# Small q and the acceptance of an rf-only quadrupole

**Lecturer:** The result concerns an ion guide with an rf voltage and no dc voltage. For small $q$, the secular angular frequency and the pseudopotential depth at the rod radius $r_0$ are

$$\omega_0=\frac{q\Omega}{2\sqrt2},\qquad U(r_0)=\frac{eqV}{4},$$

and the acceptance area in one position-velocity plane is

$$S_0=\frac{\pi r_0^2\,q\Omega}{2\sqrt2\,(1+q/2)^2}.$$

**Student:** What exactly are $V$, $q$ and "acceptance" here?

**Lecturer:** One rod pair carries $+V\cos\Omega t$ and the other $-V\cos\Omega t$, both relative to the axis. The potential is $V\cos\Omega t\,(x^2-y^2)/r_0^2$. For a singly charged positive ion of mass $m$, put $\xi=\Omega t/2$ and let a prime mean $d/d\xi$. Newton's law becomes

$$x''+2q\cos(2\xi)\,x=0,\qquad q=\frac{4eV}{mr_0^2\Omega^2}.$$

Acceptance is the area of the initial points $(x,\dot x)$, at one rf entry phase and with $y=\dot y=0$, whose trajectories keep $|x|\le r_0$ at all later times. The premises are an ideal quadrupole field, no collisions, no space charge, no fringe field, and secular and rf frequencies with an irrational ratio.

**Student:** Where does small $q$ enter?

**Lecturer:** At the split into a slow motion $X$ and a fast ripple. If $X$ changes little during an rf period, the ripple obeys $\delta''=-2q\cos(2\xi)X$. Keeping terms up to $X'$ gives

$$\delta=\frac q2\cos(2\xi)\,X-\frac q2\sin(2\xi)\,X'.$$

Now average the force $-2q\cos(2\xi)(X+\delta)$ over an rf period. The cosine squared averages to one half and the sine-cosine product to zero, so

$$X''=-\frac{q^2}{2}X.$$

The slow motion has $\beta_0=q/\sqrt2$ in the variable $\xi$, hence $\omega_0=\beta_0\Omega/2$. The depth follows from $\tfrac12m\omega_0^2r_0^2=mq^2\Omega^2r_0^2/16=eqV/4$.

**Student:** And the factor $(1+q/2)^2$?

**Lecturer:** If $X$ has amplitude $A$, the ripple raises the largest excursion to $A(1+q/2)$ at first order in $q$. Setting that equal to $r_0$ fixes $A$. The slow ellipse has area $\pi\omega_0A^2$, which is $S_0$.

**Student:** I object. You put the ripple into the position and left it out of the velocity. Its velocity amplitude is $q\Omega A/2$, and the secular one is $q\Omega A/(2\sqrt2)$. The part you left out is larger by a factor $\sqrt2$!

**Lecturer:** The factor is right, so the area has to be checked. Write the true position and velocity in terms of the slow ones, to first order in $q$:

$$x=\left(1+\tfrac q2\cos2\xi\right)X-\tfrac q2\sin(2\xi)\,X',$$

$$x'=-q\sin(2\xi)\,X+\left(1-\tfrac q2\cos2\xi\right)X'.$$

The large ripple velocity is the term $-q\sin(2\xi)X$. It tilts the ellipse. The determinant of this map is $1+O(q^2)$, so the area is unchanged at first order.

**Student:** Why is there a minus sign in the last bracket? Differentiating $(1+\tfrac q2\cos2\xi)X$ gives a plus.

**Lecturer:** The term $-\tfrac q2\sin(2\xi)X'$ in the position contributes $-q\cos(2\xi)X'$ to the velocity. Together with the plus you found, that makes $-\tfrac q2\cos(2\xi)X'$. Without it the determinant would contain $q\cos2\xi$ and the area would depend on the entry phase. The equation of motion has no first-derivative term, so its flow conserves area, and such a dependence is ruled out.

**Student:** Then $S_0$ is correct through the relative order $q$, and the first error is of order $q^2$. Can you get its coefficient without patching the averaging argument?

**Lecturer:** Yes, by dropping the split. Floquet's theorem gives stable trajectories of the form

$$x=A\sum_n C_n\cos\big[(\beta+2n)\xi+\theta\big],\qquad C_0=1.$$

Insert this into the equation of motion and collect equal frequencies:

$$(\beta+2n)^2C_n=q\,(C_{n-1}+C_{n+1}).$$

**Student:** You still need the largest excursion and the area.

**Lecturer:** Two sums give both:

$$P=\sum_nC_n,\qquad D=\sum_n(\beta+2n)C_n.$$

For small positive $q$ the recursion makes the $C_n$ positive. No excursion can then exceed $AP$. At $\xi=k\pi$ with integer $k$ the position is $AP\cos(\beta k\pi+\theta)$, and for irrational $\beta$ this comes arbitrarily close to $\pm AP$. The limit is therefore $A=r_0/P$.

At entry phase $\xi=0$ we have $x=AP\cos\theta$ and $x'=-AD\sin\theta$. This is an upright ellipse with semi-axes $r_0$ and $r_0D/P$. Since $\dot x=(\Omega/2)x'$,

$$S=\pi r_0^2\,\frac{\Omega}{2}\,\frac DP.$$

Conservation of area carries this value to every other entry phase.

**Student:** Now the expansion. Start with the frequency.

**Lecturer:** The line $n=0$ reads $\beta^2=q(C_1+C_{-1})$. The neighbouring lines give

$$C_{\pm1}=\frac{q(1+C_{\pm2})}{(2\pm\beta)^2},\qquad C_{\pm2}=\frac{q^2}{64}+\dots$$

Using $\beta^2=q^2/2$ inside the correction terms,

$$C_1+C_{-1}=\frac q2\left(1+\frac{3\beta^2}{4}\right)+\frac{q^3}{128}+\dots=\frac q2+\frac{25q^3}{128}+\dots$$

and therefore

$$\beta=\frac{q}{\sqrt2}\left(1+\frac{25}{128}q^2+\dots\right).$$

**Student:** So the ion oscillates faster than the small-$q$ formula says. Doesn't that make the acceptance larger?

**Lecturer:** That piece does, but two others oppose it. The sum $P$ acquires the second harmonic:

$$P=1+\frac q2+\frac{q^2}{32}+O(q^3).$$

For $D$ we need the differences $C_1-C_{-1}=-q\beta/2+\dots$ and $C_2-C_{-2}=-3q^2\beta/64+\dots$. Then

$$D=\beta P+2(C_1-C_{-1})+4(C_2-C_{-2})+\dots=\beta\left(1-\frac q2-\frac{5q^2}{32}+\dots\right).$$

**Student:** Separate the causes for me. I want to see which one wins.

**Lecturer:** Write $D/P=\beta\,(DP/\beta)/P^2$. The factor $DP/\beta$ compares the area of the true ellipse with that of the slow one. The linear terms cancel in it:

$$\frac{DP}{\beta}=1-\frac38q^2+\dots$$

The peak excursion gives

$$\frac1{P^2}=\frac1{(1+q/2)^2}\left(1-\frac{q^2}{16}+\dots\right).$$

Adding the three coefficients, $25/128-48/128-8/128=-31/128$, we obtain

$$\boxed{S=S_0\left[1-\frac{31}{128}q^2+O(q^3)\right]}$$

The area factor wins, and the first correction lowers the acceptance.

**Student:** Put in an ion. Say $\mathrm{Cl_2^+}$ sampled from a chlorine etch.

**Lecturer:** Take the ion with two $^{35}\mathrm{Cl}$ atoms, mass 69.94 amu. Let the model guide have $r_0=$ 4 mm, rf frequency $\Omega/2\pi=$ 2 MHz and amplitude $V=$ 100 V. These values give $q=$ 0.218, a secular frequency $\omega_0/2\pi=$ 154 kHz and a depth of 5.46 eV. The leading acceptance is $S_0=$ 39.6 m²/s.

The three pieces of the first correction are:

| Origin | Term | Change of acceptance |
|---|---:|---:|
| Secular frequency | $+25q^2/128$ | 0.932 % |
| Area of the ellipse | $-3q^2/8$ | −1.79 % |
| Peak excursion | $-q^2/16$ | −0.298 % |
| Sum | $-31q^2/128$ | −1.16 % |

The corrected acceptance is 39.19 m²/s.

**Student:** You stopped at $q^2$. How do I know that the rest of the series doesn't undo this?

**Lecturer:** Solve the recursion numerically at this $q$, keeping $|n|\le3$, and insert the sums in $S=\pi r_0^2(\Omega/2)D/P$. The result is 39.03 m²/s, which lies 1.54 % below $S_0$. The $q^2$ term has the right sign and supplies 75 % of that reduction. The higher orders supply the rest and lower the acceptance further.

The plot below shows the acceptance divided by $S_0$ as $V$ varies, for the same ion with $r_0=$ 4 mm and $\Omega/2\pi=$ 2 MHz held fixed. Toward small $V$ both curves approach the leading result. As $V$ rises, the numerical acceptance falls increasingly below the curve with only the $q^2$ term.

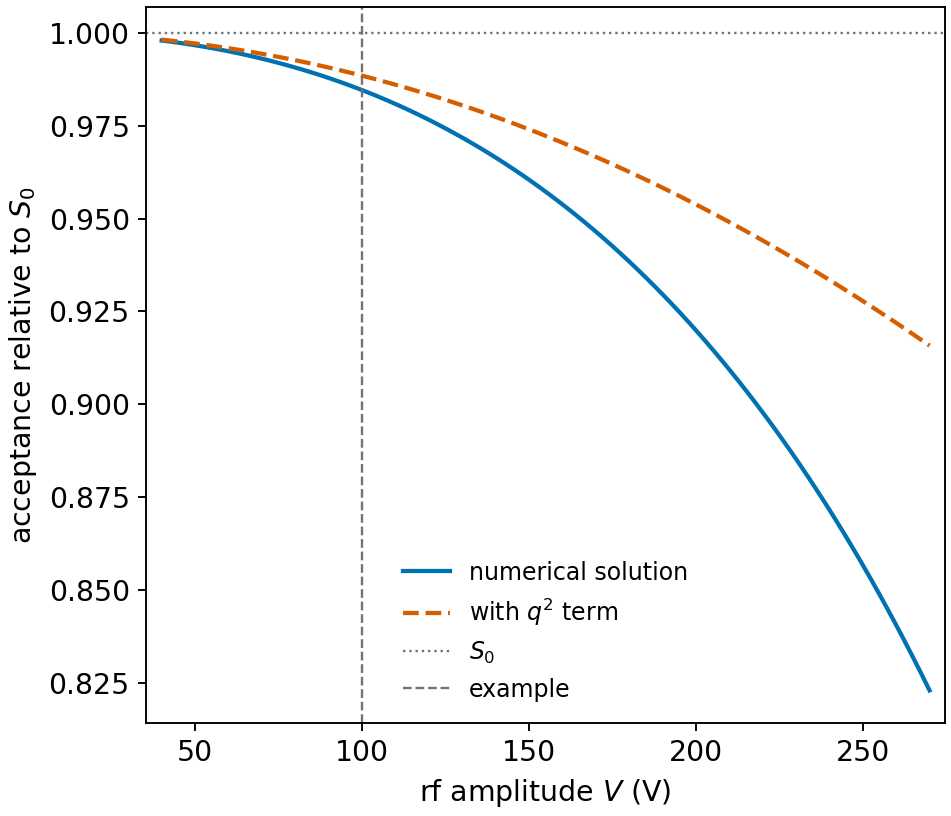

**Student:** Then why keep $(1+q/2)^2$ at all, if the corrections are this small?

**Lecturer:** Because that factor contains the linear term. Here it lowers the acceptance by 18.7 % compared with $\pi r_0^2\omega_0$. The correction we derived starts one order later.

**Student:** I could make it smaller still by turning down the voltage.

**Lecturer:** At fixed $m$, $r_0$ and $\Omega$, $q$ is proportional to $V$. Halving $V$ divides the $q^2$ correction by four. It also reduces the leading acceptance to 55.3 % of its former value and divides the depth, which is proportional to $qV$, by four. The small-$q$ formula then describes the guide more closely, but the guide accepts a smaller area.